# The conduction-band step at a gate dielectric from charge-neutrality levels

**Student:** I need the energy that an electron at the conduction-band edge of a semiconductor $a$ must gain to enter a gate dielectric $b$. An electron affinity $\chi$ is the depth of the band edge below the vacuum level, so I subtract and get $\chi_a-\chi_b$. Why should anything else enter?

**Lecturer:** Your subtraction assumes that the vacuum level has the same energy on both sides. If electrons move across the interface, they set up a dipole layer, and the vacuum level changes across that layer. We shall compute the change and show that the step is

$$\Delta E_c=(\chi_a-\Phi_a)-(\chi_b-\Phi_b)+S\,(\Phi_a-\Phi_b). \tag{1}$$

Here $\Phi_a$ and $\Phi_b$ are the depths of the two charge-neutrality levels below the vacuum level, and $S$ is a screening factor between 0 and 1 that we shall also derive.

## Conventions and premises

**Student:** Then fix the signs first. Which way is up, and what is a vacuum level inside a solid?

**Lecturer:** All energies are electron energies and increase upward. The electron has charge $-e$, with $e>0$. The interface is the plane $z=0$; the semiconductor fills $z<0$ and the dielectric fills $z>0$. Everything is uniform along the plane, and the electric field points along $z$. With $V(z)$ the electrostatic potential, the local vacuum level is defined by

$$E_{\rm vac}(z)=\text{constant}-eV(z). \tag{2}$$

The step $\Delta E_c$ counts as positive when the band edge of $b$ lies above that of $a$.

**Premise 1, rigid levels.** In each material $j=a,b$, the conduction-band edge and the neutrality level lie at fixed depths below the local vacuum level:

$$E_{c,j}=E_{\rm vac}-\chi_j,\qquad E_{N,j}=E_{\rm vac}-\Phi_j. \tag{3}$$

The depths $\chi_j$ and $\Phi_j$ are constants of the material and are unchanged by the contact. A larger $\Phi_j$ means a lower neutrality level.

**Student:** You have named a neutrality level without saying what is neutral there.

**Lecturer:** The next premise defines it.

**Premise 2, linear filling.** Each material has a thin interface layer that can take up $n_j$ excess electrons per unit area, with $n_j<0$ if it gives electrons away. The energy at which the layer accepts one more electron is

$$\mu_j=E_{N,j}+\frac{n_j}{g_j}, \tag{4}$$

where $E_{N,j}$ is taken at the position of the layer. The constant $g_j>0$ is the layer's charge susceptibility, a number of electrons per unit area and unit energy. The neutrality level is thus the value of $\mu_j$ at which the layer carries no charge.

**Premise 3, two sheets.** The excess charges sit on two sheets, at $z=-d_a$ and $z=d_b$. Each material is a linear dielectric up to $z=0$, with static relative permittivity $\varepsilon_j$ along $z$. No other charge or dipole lies on or between the sheets.

**Premise 4, closed exchange.** The two layers exchange electrons with each other and with nothing else, and they reach equilibrium. Hence

$$n_a=-n_b\equiv n,\qquad \mu_a=\mu_b. \tag{5}$$

A positive $n$ means that electrons have moved from $b$ to $a$.

**Premise 5, flat bands.** The field vanishes outside the two sheets.

**Student:** I object to the fourth. If the common value of $\mu$ is the Fermi level, you have tied the Fermi level of my transistor channel to your neutrality levels.

**Lecturer:** Premise 4 makes no such identification. The pair of layers is closed, so its total charge is zero wherever the Fermi level of the channel lies. The condition $\mu_a=\mu_b$ decides how the pair shares its own electrons. A gate can still act on that sharing through its field, and we shall calculate this effect by dropping Premise 5 once (1) is established.

## Step 1: the offset in terms of the dipole

**Lecturer:** By Premise 5 the vacuum level is constant for $z<-d_a$ and constant for $z>d_b$. Call the difference of the two constants

$$\Delta=E_{\rm vac}(d_b)-E_{\rm vac}(-d_a).$$

Write the first of equations (3) on each side, outside the sheets, and subtract:

$$\Delta E_c=E_{c,b}-E_{c,a}=\chi_a-\chi_b+\Delta. \tag{6}$$

The same subtraction for the neutrality levels gives their mismatch in the contact,

$$m\equiv E_{N,b}-E_{N,a}=M+\Delta,\qquad M\equiv\Phi_a-\Phi_b. \tag{7}$$

The quantity $M$ is the mismatch before any charge has moved.

**Student:** So my answer is the case $\Delta=0$. But you have traded one unknown for another.

**Lecturer:** We have two unknowns, $\Delta$ and $n$, and two conditions still unused. Electrostatics gives one relation between them, and equilibrium gives the other.

## Step 2: the dipole in terms of the transferred charge

**Lecturer:** The sheet in $a$ carries charge $-en$ per unit area, and the sheet in $b$ carries $+en$. The electric displacement $D_z$ is zero to the left of the first sheet. By Gauss's law it jumps by the sheet charge on crossing each sheet, so $D_z=-en$ between them and $D_z=0$ again beyond the second. The field between the sheets is therefore

$$F_z=-\frac{en}{\varepsilon_0\varepsilon_j}$$

in material $j$, with $\varepsilon_0$ the vacuum permittivity. Since $F_z=-dV/dz$, equation (2) gives $dE_{\rm vac}/dz=eF_z$. Integrating from one sheet to the other,

$$\Delta=-\int_{-d_a}^{0}\frac{e^2n}{\varepsilon_0\varepsilon_a}\,dz-\int_{0}^{d_b}\frac{e^2n}{\varepsilon_0\varepsilon_b}\,dz=-\frac{e^2n}{C}, \tag{8}$$

where the capacitance per unit area of the dipole layer is defined by

$$\frac1C=\frac{d_a}{\varepsilon_0\varepsilon_a}+\frac{d_b}{\varepsilon_0\varepsilon_b}. \tag{9}$$

**Student:** There are several minus signs in that. Can I confirm the last one without the integral?

**Lecturer:** Take $n>0$. The dielectric has lost electrons, so its sheet is positive and lies at the higher electrostatic potential. An electron has lower energy there. All levels of $b$ move down relative to those of $a$, which is $\Delta<0$, as (8) says.

## Step 3: the transferred charge from equilibrium

**Lecturer:** Insert (4) into (5):

$$E_{N,a}+\frac{n}{g_a}=E_{N,b}-\frac{n}{g_b}.$$

Collect the terms in $n$ and use the definition of $m$:

$$n=g\,m,\qquad \frac1g\equiv\frac1{g_a}+\frac1{g_b}. \tag{10}$$

The reciprocals add because each transferred electron both raises the filling level of one layer and lowers that of the other.

**Student:** Then I put $m=\Phi_a-\Phi_b$, get $n$, and I am finished.

**Lecturer:** That would use the mismatch before the transfer. Equation (10) contains the mismatch after it, and by (7) this includes the dipole that the transfer itself creates. The equations have to be solved together. Substituting (10) into (8),

$$\Delta=-K\,m,\qquad K\equiv\frac{e^2g}{C}.$$

The number $K$ is dimensionless and positive. Equation (7) now reads $m=M-Km$, so

$$m=S\,M,\qquad S\equiv\frac{1}{1+K}=\frac{1}{1+e^2g/C}. \tag{11}$$

This is the meaning of $S$: it is the fraction of the original mismatch of neutrality levels that survives in the contact. Because $K>0$, it lies between 0 and 1. It does not depend on $M$, because (4) and (8) are linear in $n$.

Since $KS=1-S$, the transferred density and the dipole step are

$$n=S\,g\,(\Phi_a-\Phi_b),\qquad \Delta=-(1-S)(\Phi_a-\Phi_b). \tag{12}$$

## Step 4: the result

**Lecturer:** Put the dipole step (12) into (6):

$$\Delta E_c=\chi_a-\chi_b-(1-S)(\Phi_a-\Phi_b). \tag{13}$$

Expand the last term as $-\Phi_a+\Phi_b+S(\Phi_a-\Phi_b)$ and group each $\Phi_j$ with its own $\chi_j$:

$$\boxed{\Delta E_c=(\chi_a-\Phi_a)-(\chi_b-\Phi_b)+S\,(\Phi_a-\Phi_b)}$$

This is (1), valid under Premises 1 to 5, with $S$ given by (11).

**Student:** One form has $S$ and the other has $1-S$. Which of them measures the screening?

**Lecturer:** The dipole removes the fraction $1-S$ of the mismatch and leaves the fraction $S$. Form (13) starts from aligned vacuum levels and adds the dipole. Form (1) follows a path through the neutrality levels. Start at the band edge of $a$ and go to its neutrality level, a change of $\chi_a-\Phi_a$. Cross to the neutrality level of $b$, a change of $m=S(\Phi_a-\Phi_b)$. Then go to the band edge of $b$, a change of $\Phi_b-\chi_b$. The three changes add up to (1).

**Student:** And where has my subtraction of affinities gone?

**Lecturer:** It is the limit $K\to0$, or $S\to1$, in which the dipole step vanishes. In the opposite limit, $K\to\infty$ or $S\to0$, the neutrality levels line up, and the step is the difference of the heights of the two band edges above them. Rearranging (13) displays both limits:

$$\Delta E_c=S\,(\chi_a-\chi_b)+(1-S)\big[(\Phi_b-\chi_b)-(\Phi_a-\chi_a)\big]. \tag{14}$$

The weights are positive and add to 1, so the step lies between the two limiting values. If $\Phi_a=\Phi_b$, the two values coincide, no charge moves, and your subtraction holds for every $S$.

## The factor of one half, and stability

**Student:** I still distrust (8). Charging a capacitor costs half the charge times the final voltage. Should the dipole term carry a factor $1/2$?

**Lecturer:** The half belongs in the total energy, so let us compute that. Leaving the field aside, moving $n$ electrons per unit area from $b$ to $a$ costs, by (3) and (4),

$$\int_0^n\left[\left(-\Phi_a+\frac{n'}{g_a}\right)-\left(-\Phi_b-\frac{n'}{g_b}\right)\right]dn'=-Mn+\frac{n^2}{2g}.$$

The field stores the energy density $D_z^2/(2\varepsilon_0\varepsilon_j)$, whose integral between the sheets is $e^2n^2/(2C)$. The total per unit area is

$$U(n)=-Mn+\frac{n^2}{2g}+\frac{e^2n^2}{2C}. \tag{15}$$

There is your half. Equilibrium requires $dU/dn=0$, and differentiation removes it:

$$M=\frac{n}{g_a}+\frac{n}{g_b}+\frac{e^2n}{C}. \tag{16}$$

The right side equals $n(1+K)/g=n/(Sg)$, so we recover $n=SgM$, as in (12). Moreover $d^2U/dn^2=1/(Sg)$ is positive, so this state is the single minimum of $U$. Its energy is $-SgM^2/2$, which is below that of the uncharged interface whenever $M\neq0$.

**Student:** Equation (1) has two affinities and two neutrality levels but a single $S$. Which material does it belong to?

**Lecturer:** It belongs to the pair. Both $g$ and $C$ are symmetric under exchange of $a$ and $b$, so $S$ is symmetric too. Equation (1) then changes sign under the exchange, and the step down from $b$ to $a$ equals the step up from $a$ to $b$. In the limit $g_a\to\infty$ and $d_a\to0$, the factor becomes $S=1/[1+e^2g_bd_b/(\varepsilon_0\varepsilon_b)]$, which contains parameters of the dielectric alone.

## A gate field

**Student:** You promised to drop Premise 5. A transistor has a field in its dielectric, and that field will pull on the transferred electrons.

**Lecturer:** Keep Premises 1 to 4, and let charges on the gate and in the channel, beyond the sheets, produce a displacement $D_0$ along $z$. It has the same value just outside either sheet, because the pair is neutral. Between the sheets $D_z=D_0-en$, so (8) becomes

$$\Delta=\frac{eD_0}{C}-\frac{e^2n}{C}.$$

Equations (7) and (10) still hold for the levels at the sheets. Together they give $n/g=M+eD_0/C-e^2n/C$, and therefore

$$n=S\,g\left(M+\frac{eD_0}{C}\right). \tag{17}$$

**Student:** But the bands now slope. Between which two points do you measure a step?

**Lecturer:** We need a convention. Extend each band edge to $z=0$ along the straight line that it follows just outside its sheet, with slope $eD_0/(\varepsilon_0\varepsilon_j)$, and take the difference there. By (9), the two extensions together subtract $eD_0/C$ from $\Delta$. What remains is $\chi_a-\chi_b-e^2n/C$, and with (17) this is

$$\Delta E_c(D_0)=\Delta E_c(0)-(1-S)\frac{eD_0}{C}, \tag{18}$$

where $\Delta E_c(0)$ is the flat-band result (1). A field directed from the gate toward the semiconductor has $D_0<0$. It draws electrons back toward $b$ and raises the step.

## Numerical illustration: Al₂O₃ on β-Ga₂O₃

**Student:** Then let $a$ be β-Ga₂O₃ and $b$ be Al₂O₃. Which inputs are measured, and which are assumed?

**Lecturer:** The two permittivities are compiled values. For Ga₂O₃ the static value along the $\mathbf a^*$ axis at room temperature is $\varepsilon_a$ = 10.2 (listed by Gopalan 2020). For Al₂O₃ as corundum, the static value parallel to the $c$ axis is $\varepsilon_b$ = 11.614 (listed by Stokey 2021, temperature not stated). We take a model interface with these two axes along $z$ and, following Premise 3, use the bulk values inside the dipole layer. All the other parameters are assumed, so the offset we obtain is the model's and not a measured property of this pair of materials.

| Assumed parameter | Side $a$ | Side $b$ |
|---|---|---|
| Affinity $\chi_j$ (eV) | 4.0 | 1.5 |
| Depth of neutrality level $\Phi_j$ (eV) | 5.0 | 4.2 |
| Susceptibility $g_j$ (cm⁻² eV⁻¹) | 2 × 10¹⁴ | 10¹⁴ |
| Distance of sheet from interface $d_j$ (nm) | 0.3 | 0.3 |

**Student:** I start with the screening. Equation (9) gives $C/e^2$ = 1.00 × 10¹⁴ cm⁻² eV⁻¹, and (10) gives $g$ = 6.67 × 10¹³ cm⁻² eV⁻¹. Their ratio is $K$ = 0.666, so $S$ = 0.600. The original mismatch is $M$ = 0.80 eV. It is positive, so electrons move from the oxide layer on the gate side to the Ga₂O₃ side.

**Lecturer:** By (12), their density is $n$ = 3.20 × 10¹³ cm⁻², and the dipole step is $\Delta$ = -0.320 eV. You can check the charge against (16). The filling level of $a$ rises by 0.160 eV relative to its neutrality level, that of $b$ falls by 0.320 eV, and the dipole contributes 0.320 eV. The three add up to $M$.

**Student:** In (1), the band edge of $a$ lies 1.00 eV above its neutrality level, and that of $b$ lies 2.70 eV above its own. The surviving mismatch is $SM$ = 0.48 eV. I subtract the first number from the second and add the third, and I get $\Delta E_c$ = 2.18 eV.

**Lecturer:** That lies between the two limits in (14), which are 1.70 eV for aligned neutrality levels and 2.50 eV for aligned vacuum levels. Now apply a field of 2 × 10⁶ V/cm in the dielectric, directed toward the semiconductor. Calling its magnitude $F_{\rm ox}$, we have $D_0=-\varepsilon_0\varepsilon_bF_{\rm ox}$ and $eD_0/C$ = -0.128 eV, so (18) raises the step by 0.051 eV. The model's conduction-band step from β-Ga₂O₃ up to Al₂O₃ is thus **2.18 eV at flat band** and 2.23 eV under this gate field.

The flat-band step falls from the difference of affinities, 2.50 eV, toward the 1.70 eV of aligned neutrality levels as $K$ grows, and it is halfway at $K=1$. The curves show (13) and (18), the latter for $F_{\rm ox}$ = 2 × 10⁶ V/cm, with $K$ varied through $g$ while $C$, $\chi_j$ and $\Phi_j$ keep the values of our example, which lies at $K$ = 0.666. The gate field hardly changes the step at small $K$, where little charge moves, and raises it by an amount that approaches 0.128 eV at large $K$.

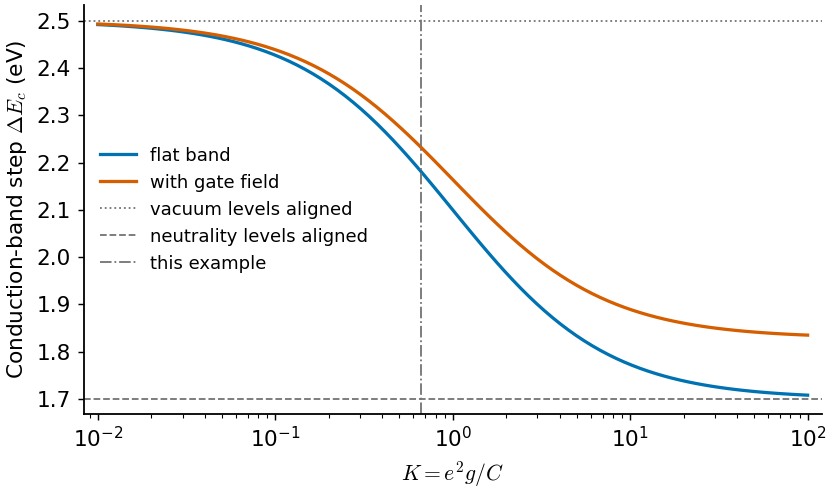

